\section*{Coherent states: annihilation eigenstates, displaced vacuum and Poisson statistics}

\subsection*{Problem}

Consider one bosonic mode with annihilation operator $a$ and creation operator $a^\dagger$.
\begin{enumerate}
\item[(a)] Find all normalisable eigenstates $|\alpha\rangle$ of $a$.
\item[(b)] Show that $|\alpha\rangle=D(\alpha)|0\rangle$, where $D(\alpha)=\exp(\alpha a^\dagger-\alpha^*a)$.
\item[(c)] Find the photon-number distribution in $|\alpha\rangle$, its mean and variance, and $g^{(2)}(0)$.
\item[(d)] Show that $a^\dagger$ has no normalisable eigenstate.
\item[(e)] Evaluate the counting statistics of a Nd:YAG beam of power 1 mW and wavelength 1064 nm, counted in windows of 1 ns and modelled by a coherent state.
\end{enumerate}

\subsection*{Premises and conventions}

\textbf{Premise 1 (one mode).} The Hilbert space contains a normalised vacuum $|0\rangle$. The space $\mathcal F$ of finite linear combinations of the vectors $(a^\dagger)^n|0\rangle$, $n=0,1,2,\dots$, is dense. On $\mathcal F$ the two operators satisfy $\langle\phi|a\psi\rangle=\langle a^\dagger\phi|\psi\rangle$, and
\begin{equation}\label{eq:ccr}
[a,a^\dagger]=1,\qquad a|0\rangle=0 .
\end{equation}
The scalar product is antilinear in its first argument, and a star denotes complex conjugation.

\textbf{Premise 2 (domains).} The operators $a$ and $a^\dagger$ are extended beyond $\mathcal F$ by closure: if $\psi_k\to\psi$ and $a\psi_k\to\chi$ in norm, with $\psi_k\in\mathcal F$, then $a\psi=\chi$, and likewise for $a^\dagger$. An eigenstate is a nonzero vector of finite norm in the domain of the operator.

\textbf{Premise 3 (measurement).} Photon counting measures $N=a^\dagger a$, with probabilities given by the Born rule. For a state with $\langle N\rangle>0$, the second-order correlation of the mode at zero delay is defined by
\begin{equation}\label{eq:g2def}
g^{(2)}(0)=\frac{\langle a^\dagger a^\dagger a\,a\rangle}{\langle a^\dagger a\rangle^2}.
\end{equation}
In power series we use $\alpha^0=1$, including the case $\alpha=0$.

\subsection*{Preliminary step: the number basis}

From \eqref{eq:ccr} we obtain, for $n\ge1$,
\begin{equation}\label{eq:commn}
[a,(a^\dagger)^n]=n\,(a^\dagger)^{n-1}.
\end{equation}
The case $n=1$ is \eqref{eq:ccr} itself, and the induction step is
\[
[a,(a^\dagger)^{n+1}]=[a,(a^\dagger)^n]\,a^\dagger+(a^\dagger)^n[a,a^\dagger]=(n+1)(a^\dagger)^n .
\]
Applied to the vacuum, \eqref{eq:commn} gives $a(a^\dagger)^n|0\rangle=n(a^\dagger)^{n-1}|0\rangle$. Moving one creation operator to the other side of the scalar product therefore yields
\[
\|(a^\dagger)^n|0\rangle\|^2=n\,\|(a^\dagger)^{n-1}|0\rangle\|^2=\dots=n! .
\]
The vectors $|n\rangle=(a^\dagger)^n|0\rangle/\sqrt{n!}$ are thus normalised and obey
\begin{equation}\label{eq:ladder}
a|n\rangle=\sqrt n\,|n-1\rangle,\qquad
a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle,\qquad
N|n\rangle=n|n\rangle ,
\end{equation}
where the first right-hand side is zero for $n=0$. They are mutually orthogonal, because they belong to different eigenvalues of the symmetric operator $N$. By Premise 1 they form an orthonormal basis, so every vector has a unique expansion $|\psi\rangle=\sum_n c_n|n\rangle$ with $\sum_n|c_n|^2<\infty$.

For finite sums, \eqref{eq:ladder} gives
\begin{equation}\label{eq:norms}
\|a\psi\|^2=\sum_n n\,|c_n|^2,\qquad
\|a^\dagger\psi\|^2=\sum_n (n+1)\,|c_n|^2 .
\end{equation}
By Premise 2, both operators then have the same domain $\mathcal S$, consisting of the vectors with $\sum_n n|c_n|^2<\infty$. On $\mathcal S$ they act term by term, and \eqref{eq:norms} remains valid.

\subsection*{(a) Eigenstates of the annihilation operator}

Let $\alpha$ be any complex number and let $|\psi\rangle=\sum_n c_n|n\rangle$ satisfy $a|\psi\rangle=\alpha|\psi\rangle$. By \eqref{eq:ladder},
\[
a|\psi\rangle=\sum_{n=1}^\infty \sqrt n\,c_n|n-1\rangle=\sum_{n=0}^\infty\sqrt{n+1}\,c_{n+1}|n\rangle .
\]
Two vectors are equal when all their coefficients agree, so the eigenvalue equation is equivalent to the recursion
\begin{equation}\label{eq:rec}
\sqrt{n+1}\,c_{n+1}=\alpha\,c_n,\qquad n=0,1,2,\dots
\end{equation}
The factor $\sqrt{n+1}$ is nonzero, so each coefficient fixes the next. By induction,
\begin{equation}\label{eq:cn}
c_n=\frac{\alpha^n}{\sqrt{n!}}\,c_0 .
\end{equation}
All solutions for a given $\alpha$ are therefore multiples of one another, and $c_0\neq0$ for a nonzero solution.

For existence, the series must have finite norm and lie in $\mathcal S$. The exponential series gives
\begin{equation}\label{eq:conv}
\sum_{n=0}^\infty|c_n|^2=|c_0|^2e^{|\alpha|^2},\qquad
\sum_{n=0}^\infty n\,|c_n|^2=|c_0|^2\,|\alpha|^2e^{|\alpha|^2},
\end{equation}
where the second sum follows from $n/n!=1/(n-1)!$ for $n\ge1$. Both sums are finite for every complex $\alpha$. Unit norm requires $|c_0|=e^{-|\alpha|^2/2}$ and leaves the phase of $c_0$ free. We adopt the convention that $c_0=\langle0|\alpha\rangle$ is real and positive, and obtain the coherent state
\begin{equation}\label{eq:coh}
\boxed{\;|\alpha\rangle=e^{-|\alpha|^2/2}\sum_{n=0}^\infty\frac{\alpha^n}{\sqrt{n!}}\,|n\rangle,\qquad a|\alpha\rangle=\alpha|\alpha\rangle .\;}
\end{equation}
Every complex number is thus a nondegenerate eigenvalue of $a$, and the normalised eigenstate is unique up to a phase factor. For $\alpha=0$ it is the vacuum.

\subsection*{(b) The coherent state as displaced vacuum}

Write $G=\alpha a^\dagger-\alpha^*a$, so that $D(t\alpha)=e^{tG}$ for real $t$. For $\alpha=0$ the claim is immediate, so let $\alpha\ne0$.

\textbf{Step 1: the exponential is defined and unitary.} Expand $G^k|n\rangle$ into $2^k$ products of $k$ ladder operators. In each product the $j$th operator to act meets a number state of index at most $n+j-1$. By \eqref{eq:ladder} it contributes, together with its coefficient, a factor of modulus at most $|\alpha|\sqrt{n+j}$. The triangle inequality gives
\begin{equation}\label{eq:bound}
\|G^k|n\rangle\|\le(2|\alpha|)^k\sqrt{\frac{(n+k)!}{n!}} .
\end{equation}
Hence $\sum_k |t|^k\|G^k|n\rangle\|/k!$ is bounded by a series whose successive terms have the ratio
\[
\frac{2|t\alpha|\sqrt{n+k+1}}{k+1}\longrightarrow0\qquad(k\to\infty).
\]
The exponential series therefore converges in norm on every vector of $\mathcal F$ and for every $t$; these vectors are analytic vectors of $G$. By Premise 1 the operator $iG$ is symmetric on $\mathcal F$. Nelson's theorem states that a symmetric operator with a dense set of analytic vectors is essentially self-adjoint. Consequently $e^{tG}$ is unitary, and on $\mathcal F$ it is given by its power series.

\textbf{Step 2: the exponential shifts $a$.} Equation \eqref{eq:ccr} gives $[a,G]=\alpha$. Since this commutator is a number, the induction used for \eqref{eq:commn} gives, on $\mathcal F$ and for $k\ge1$,
\begin{equation}\label{eq:commG}
a\,G^k=G^k a+k\alpha\,G^{k-1}.
\end{equation}
Apply this to $|\psi\rangle\in\mathcal F$, multiply by $t^k/k!$ and sum over $k$, including the term $a|\psi\rangle$ for $k=0$. The series on the right converge by Step 1, so Premise 2 allows $a$ to be taken outside the sum on the left:
\begin{equation}\label{eq:shift}
a\,e^{tG}|\psi\rangle=e^{tG}\,(a+t\alpha)|\psi\rangle .
\end{equation}
Setting $t=1$ and using unitarity, we find on $\mathcal F$
\begin{equation}\label{eq:disp}
D^\dagger(\alpha)\,a\,D(\alpha)=a+\alpha .
\end{equation}
Thus $D(\alpha)$ displaces the mode amplitude by $\alpha$.

\textbf{Step 3: the displaced vacuum is an eigenstate.} Choose $|\psi\rangle=|0\rangle$ in \eqref{eq:shift}. Because $a|0\rangle=0$, the unit vector $e^{tG}|0\rangle$ is an eigenstate of $a$ with eigenvalue $t\alpha$. By \eqref{eq:cn} it has the form
\begin{equation}\label{eq:ft}
e^{tG}|0\rangle=f(t)\sum_{n=0}^\infty\frac{(t\alpha)^n}{\sqrt{n!}}\,|n\rangle,\qquad
f(t)=\langle0|e^{tG}|0\rangle .
\end{equation}

\textbf{Step 4: the phase.} Unitarity fixes $|f|$; to find the phase as well we derive a differential equation for $f$. Its power series may be differentiated term by term. From $\langle0|a^\dagger=0$ and $\langle0|a=\langle1|$ we have $\langle0|G=-\alpha^*\langle1|$. Equation \eqref{eq:ft} gives $\langle1|e^{tG}|0\rangle=t\alpha f(t)$, so
\begin{equation}\label{eq:ode}
f'(t)=\langle0|G\,e^{tG}|0\rangle=-\alpha^*\langle1|e^{tG}|0\rangle=-t\,|\alpha|^2f(t).
\end{equation}
The product $e^{t^2|\alpha|^2/2}f(t)$ therefore has zero derivative. With $f(0)=1$ it follows that $f(t)=e^{-t^2|\alpha|^2/2}$, which is real and positive. At $t=1$, equation \eqref{eq:ft} coincides with \eqref{eq:coh}, phase included:
\begin{equation}\label{eq:main}
\boxed{\;D(\alpha)|0\rangle=e^{-|\alpha|^2/2}\sum_{n=0}^\infty\frac{\alpha^n}{\sqrt{n!}}\,|n\rangle=|\alpha\rangle .\;}
\end{equation}

\subsection*{(c) Photon statistics}

Put $\bar n=|\alpha|^2$. By the Born rule and \eqref{eq:coh}, the probability of counting $n$ photons is
\begin{equation}\label{eq:poisson}
\boxed{\;P(n)=|\langle n|\alpha\rangle|^2=e^{-\bar n}\,\frac{\bar n^{\,n}}{n!} .\;}
\end{equation}
This is the Poisson distribution with parameter $\bar n$. It sums to one by \eqref{eq:conv} and does not depend on the phase of $\alpha$.

To find the moments, cancel the first $k$ factors of $n!$ and substitute $m=n-k$:
\begin{equation}\label{eq:fact}
\sum_{n=k}^\infty n(n-1)\cdots(n-k+1)\,P(n)
=\bar n^{\,k}e^{-\bar n}\sum_{m=0}^\infty\frac{\bar n^{\,m}}{m!}=\bar n^{\,k}.
\end{equation}
By \eqref{eq:ladder}, $(a^\dagger)^ka^k|n\rangle=n(n-1)\cdots(n-k+1)|n\rangle$, so the left side of \eqref{eq:fact} is the expectation value of $(a^\dagger)^ka^k$. The eigenvalue equation gives the same result directly:
\begin{equation}\label{eq:normal}
\langle\alpha|(a^\dagger)^ka^k|\alpha\rangle=\|a^k|\alpha\rangle\|^2=|\alpha|^{2k}.
\end{equation}

The case $k=1$ gives $\langle N\rangle=\bar n$. For the second moment, the commutator \eqref{eq:ccr} yields
\[
N^2=a^\dagger(a^\dagger a+1)a=a^\dagger a^\dagger a\,a+N ,
\]
and the case $k=2$ then gives $\langle N^2\rangle=\bar n^2+\bar n$. With $(\Delta N)^2=\langle N^2\rangle-\langle N\rangle^2$,
\begin{equation}\label{eq:meanvar}
\boxed{\;\langle N\rangle=(\Delta N)^2=|\alpha|^2 .\;}
\end{equation}
For $\alpha\neq0$, inserting \eqref{eq:normal} into \eqref{eq:g2def} gives
\begin{equation}\label{eq:g2}
\boxed{\;g^{(2)}(0)=\frac{|\alpha|^4}{(|\alpha|^2)^2}=1 .\;}
\end{equation}
For the vacuum the denominator vanishes and $g^{(2)}(0)$ is undefined.

Compared with a weak coherent state, a stronger one has a photon-number distribution that is wider in absolute terms but narrower relative to its mean. The figure shows \eqref{eq:poisson} for $\bar n=$ 4, 16 and 36, with the probabilities at integer $n$ joined smoothly by writing $n!=\Gamma(n+1)$. Each distribution peaks near its mean, while the standard deviation grows only as $\Delta N=\sqrt{\bar n}$ and takes the values 2, 4 and 6.

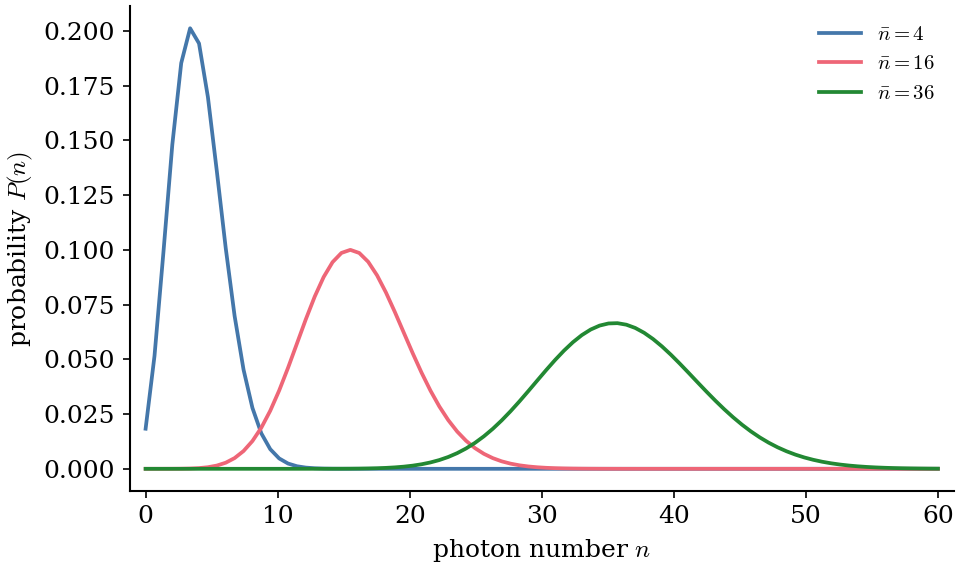

For $\bar n>0$, equation \eqref{eq:meanvar} also fixes the relative width. Chebyshev's inequality, valid for any distribution of finite variance, then bounds the probability of a relative deviation of at least $\delta>0$:
\begin{equation}\label{eq:rel}
\frac{\Delta N}{\langle N\rangle}=\frac1{\sqrt{\bar n}},\qquad
\Pr\bigl(|n-\bar n|\ge\delta\,\bar n\bigr)\le\frac{(\Delta N)^2}{\delta^2\bar n^2}=\frac1{\delta^2\,\bar n}.
\end{equation}

\subsection*{(d) The creation operator has no eigenstate}

Suppose that $a^\dagger|\psi\rangle=\beta|\psi\rangle$ for some complex $\beta$, with $|\psi\rangle=\sum_n c_n|n\rangle$. By \eqref{eq:ladder}, the vector $a^\dagger|\psi\rangle$ has no vacuum component, and comparison of coefficients gives
\begin{equation}\label{eq:recdag}
0=\beta\,c_0,\qquad \sqrt n\,c_{n-1}=\beta\,c_n\quad(n\ge1).
\end{equation}
If $\beta\neq0$, the first equation gives $c_0=0$, and the second gives $c_n=\sqrt n\,c_{n-1}/\beta=0$ for all $n$ by induction. If $\beta=0$, the second equation gives $c_{n-1}=0$ for all $n\ge1$. In both cases every coefficient vanishes. Hence $a^\dagger$ has no normalisable eigenstate.

The failure can be made quantitative. For $|\psi\rangle\in\mathcal S$, expand the squared norms of $(a^\dagger-\beta)|\psi\rangle$ and $(a-\beta^*)|\psi\rangle$. Both contain the term $|\beta|^2\|\psi\|^2$ and the cross term $-2\,\mathrm{Re}\,(\beta\langle\psi|a\psi\rangle)$. The remaining terms differ by $\|\psi\|^2$, according to \eqref{eq:norms}. Therefore
\begin{equation}\label{eq:gap}
\|(a^\dagger-\beta)\psi\|^2=\|(a-\beta^*)\psi\|^2+\|\psi\|^2\ge\|\psi\|^2 .
\end{equation}
For a unit vector the residual of the eigenvalue equation thus has norm at least one. By part (a), this minimum is attained by the coherent state $|\beta^*\rangle$.

\subsection*{(e) Numerical illustration}

The given data are the power $P_{\mathrm L}=$ 1 mW, the vacuum wavelength $\lambda=$ 1064 nm and the window length $\tau=$ 1 ns. We assume the following model, to which the results below belong. The light arriving in one window is a single mode in a coherent state $|\alpha\rangle$. Each photon carries the energy $E_\gamma=hc/\lambda$, with $h$ the Planck constant and $c$ the speed of light. The detector registers every photon of this mode and produces no other counts.

The mean energy above the vacuum that arrives in one window is $P_{\mathrm L}\tau=E_\gamma\langle N\rangle$. With \eqref{eq:meanvar},
\begin{equation}\label{eq:nbar}
\bar n=|\alpha|^2=\frac{P_{\mathrm L}\tau}{E_\gamma}=\frac{P_{\mathrm L}\tau\lambda}{hc}.
\end{equation}
The power fixes the modulus of $\alpha$; its phase does not enter \eqref{eq:poisson}. A count $n$ corresponds to the power reading $nE_\gamma/\tau$, whose standard deviation is
\begin{equation}\label{eq:dP}
\Delta P_{\mathrm L}=\frac{E_\gamma}{\tau}\,\Delta N=\sqrt{\frac{P_{\mathrm L}E_\gamma}{\tau}} .
\end{equation}
Inserting the data gives the following values.
\begin{itemize}
\item The photon energy is $E_\gamma=$ 1.867 × 10⁻¹⁹ J, or 1.165 eV.
\item The mean count per window and its variance are both $\bar n=$ 5.36 × 10⁶.
\item The amplitude and the standard deviation of the count are $|\alpha|=\Delta N=$ 2310.
\item The relative fluctuation is $\Delta N/\bar n=$ 4.32 × 10⁻⁴, which corresponds to $\Delta P_{\mathrm L}=$ 432 nW.
\item The probability of an empty window satisfies $\log_{10}P(0)=-\bar n/\ln10=$ −2.33 × 10⁶.
\item By \eqref{eq:rel}, the probability that a count differs from the mean by 1\,\% or more is at most 0.00187.
\item By \eqref{eq:fact}, the mean number of ordered photon pairs per window is $\langle N(N-1)\rangle=$ 2.87 × 10¹³. It equals the square of the mean count, so $g^{(2)}(0)=1$.
\end{itemize}